Maximum-entropy density of states from three moments of an fcc band

1. Data and problem

Let n(E) be the density of states of one band, per atom and spin, normalised to 1. Its moments about the zero of energy are m_k = ∫ E^k n(E) dE. The band lies within −W ≤ E ≤ W, where W = 4 eV is given without error. The following values are made for the exercise and rounded as data are. Their errors are independent, with standard deviations σ_k.

m₁ = 1.91 ± 0.01 eV
m₂ = 6.39 ± 0.03 eV²
m₃ = 17.4 ± 0.1 eV³

Infer, with errors:
(a) the on-site energy and hopping integral of an fcc s band;
(b) the parameters of the maximum-entropy density on [−W, W];
(c) its bond energy at zero temperature for fillings 1/4 and 3/4.

Errors are carried to first order: if δy = Σ d_k δm_k, then y has variance Σ d_k² σ_k².

2. Tight-binding parameters

Take one orthonormal s orbital per fcc site, on-site energy ε and nearest-neighbour hopping −t with t > 0. For wave vector q and cube edge a put c_x = cos(q_x a/2), and likewise c_y, c_z. The sum over twelve neighbours gives

E(q) = ε − 4tγ,  γ = c_x c_y + c_y c_z + c_z c_x.

Since γ is linear in each cosine, its extremes occur at cosines ±1 and equal 3 and −1. The band runs from ε − 12t to ε + 4t.

The zone average is an average over three independent uniform angles. Odd powers of a cosine average to 0 and its square to 1/2. So γ has mean 0, mean square 3(1/2)² = 3/4 and mean cube 6(1/2)³ = 3/4. The centre and central moments are

m₁ = ε,
κ₂ = m₂ − m₁² = 12t²,
κ₃ = m₃ − 3m₁m₂ + 2m₁³ = −48t³.   (1)

The skewness κ₃/κ₂^(3/2) is −2/√3 for any t. From (1), t = √(κ₂/12) and δt = (δm₂ − 2m₁δm₁)/(24t). Hence

ε = 1.91 ± 0.01 eV,  t = 0.478 ± 0.004 eV.

The inferred edges, -3.83 eV and 3.82 eV, lie inside the interval.

The third datum tests the model through the residual r = κ₃ + 48t³, which vanishes by (1). Its variation is

δr = (6m₁² − 3m₂ − 12m₁t) δm₁ + (6t − 3m₁) δm₂ + δm₃.

The data give r = -0.04 ± 0.16 eV³, zero within one standard deviation.

3. Maximum entropy

Scale to x = E/W and p(x) = W n(E). The scaled moments are μ_k = m_k/W^k, with μ₀ = 1 and errors s_k = σ_k/W^k. Integrals over x run from −1 to 1 unless marked, and ⟨…⟩ is the average over p.

Maximise S = −∫ p ln p dx with μ₀, …, μ_M fixed. Stationarity, with one Lagrange multiplier per constraint, makes ln p a polynomial of degree M:

p(x) = exp(−P(x))/Z,  P = Σ λ_k x^k,  Z = ∫ exp(−P) dx.   (2)

Sums run from k = 1 to M; the normalising multiplier is λ₀ = ln Z.

Suppose (2) has the required moments, and let ρ be another density with the same moments. Then ∫ ρ ln p dx = ∫ p ln p dx, so

S[ρ] − S[p] = −∫ ρ ln(ρ/p) dx ≤ 0

by Gibbs' inequality. Thus (2) is the global maximum.

To find the multipliers define

Γ(λ) = ln Z + Σ λ_k μ_k.   (3)

Differentiation gives

∂Γ/∂λ_k = μ_k − ⟨x^k⟩,
∂²Γ/∂λ_k∂λ_l = C_kl = ⟨x^(k+l)⟩ − ⟨x^k⟩⟨x^l⟩.   (4)

The gradient vanishes when the moments match. For any vector v ≠ 0, v·Cv is the variance of the nonconstant polynomial Σ v_k x^k and is positive. So Γ is strictly convex, and a stationary point is its unique minimum. There Γ = S.

The minimum exists if the μ_k belong to some density ρ on the interval. With P_ρ the mean of P over ρ, Γ = ln ∫ exp(P_ρ − P) dx. A nonconstant P lies below P_ρ on some subinterval. Hence Γ → ∞ along every ray from λ = 0, and the convex function Γ attains its minimum.

4. The multipliers and their errors

Take M = 3, with μ₁ = 0.4775, μ₂ = 0.3994 and μ₃ = 0.2719. By (4), a Newton step for the minimum of (3) is

λ_k → λ_k + Σ_l (C⁻¹)_kl (⟨x^l⟩ − μ_l),

with C and the averages taken at the current λ. Start from the flat density, λ = 0.

step   λ₁   λ₂   λ₃
1   -1.816   -0.743   0.640
2   -2.428   0.017   1.112
3   -2.460   0.175   1.003
4   -2.461   0.191   0.987
6   -2.461   0.191   0.987

Step 6 reproduces the three moments to six figures, with λ₀ = 1.137 and S = 0.307.

Now perturb the data. The condition ⟨x^k⟩ = μ_k must persist, and ∂⟨x^k⟩/∂λ_l = −C_kl. Therefore

δλ = −C⁻¹ δμ,  V = C⁻¹ diag(s₁², s₂², s₃²) C⁻¹,   (5)

where V is the covariance matrix of the multipliers. Its diagonal gives

λ₁ = -2.46 ± 0.09,
λ₂ = 0.19 ± 0.08,
λ₃ = 0.99 ± 0.16.

The cubic coefficient differs from zero by more than three standard deviations.

The smallest eigenvalue of C is 0.0092. By (5), a data error along its eigenvector is multiplied by 110. The errors of the multipliers are correlated: V₁₃/√(V₁₁V₃₃) = -0.95.

5. Bond energy and its error

At filling f the Fermi level E_F = W x_F and the bond energy per state, U = Wu, follow from

f = ∫_{−1}^{x_F} p dx,  u = ∫_{−1}^{x_F} (x − μ₁) p dx.   (6)

Vary the data at fixed f. The first relation gives p(x_F) δx_F = −∫_{−1}^{x_F} δp dx. Use this to eliminate δx_F from the variation of the second:

δu = ∫_{−1}^{x_F} (x − x_F) δp dx − f δμ₁.

From (2), δp = −p Σ (x^k − μ_k) δλ_k. Define

b_k = ∫_{−1}^{x_F} (x − x_F)(x^k − μ_k) p dx.

Then δu = −b·δλ − f δμ₁, and (5) turns this into

δu = g·δμ,  g = C⁻¹b − (f, 0, 0),
σ_U = W √(Σ g_k² s_k²).   (7)

For the M = 3 density on the fixed interval, (6) and (7) give:

f   E_F (eV)   g₁   g₂   g₃   U (eV)
1/4   1.07   0.53   -0.45   -0.13   -0.587 ± 0.006
3/4   3.18   0.35   -0.03   -0.22   -0.419 ± 0.004

The relative errors of U are 1.1% and 0.90%. Both are smaller than the relative error of any of λ₁, λ₂, λ₃.

In terms of the multipliers, δu = −(Cg)·δλ. Dropping the off-diagonal elements of V from the variance of this expression would give σ_U = 0.017 eV at f = 1/4, larger than the value from (7). The correlated errors of the multipliers thus partly cancel in U.

6. Comparison with two moments on the whole line

On the whole line Z diverges for M = 3 unless λ₃ = 0, so (2) then yields no skewed density. For M = 2 it is the Gaussian with centre ε and variance κ₂:

n_G(E) = exp(−(E − ε)²/(2κ₂))/√(2πκ₂).

Since (E − ε) n_G = −κ₂ dn_G/dE, integration from −∞ to E_F gives

U_G = −κ₂ n_G(E_F) = −√(κ₂/(2π)) exp(−(E_F − ε)²/(2κ₂)),   (8)

with E_F fixed by f = ½[1 + erf((E_F − ε)/√(2κ₂))].

Replacing f by 1 − f reverses E_F − ε and leaves (8) unchanged. Both fillings have U_G = -0.526 eV. The skewed density binds more strongly than this at f = 1/4 and less strongly at f = 3/4.

A peak at 3.4 eV, just below the cutoff at W = 4 eV, sets the M = 3 density apart from the Gaussian plotted with it, although both have mean ε = 1.91 eV and variance κ₂ = 2.74 eV². The skewed density, whose two Fermi levels are marked, has the longer tail at low energy, while the Gaussian puts 10% of its states above W.

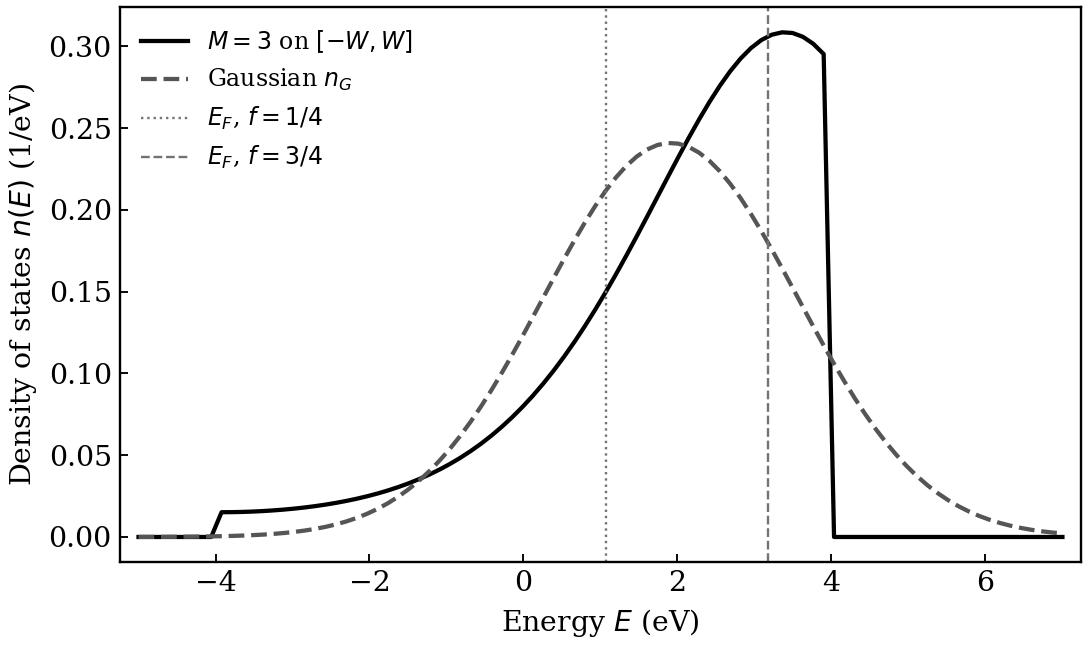

The two skewed values share the same data, so the error of their difference follows from (7) with g replaced by g(3/4) − g(1/4):

U(3/4) − U(1/4) = 0.169 ± 0.004 eV.

This asymmetry, which is zero for the Gaussian, exceeds ten standard deviations.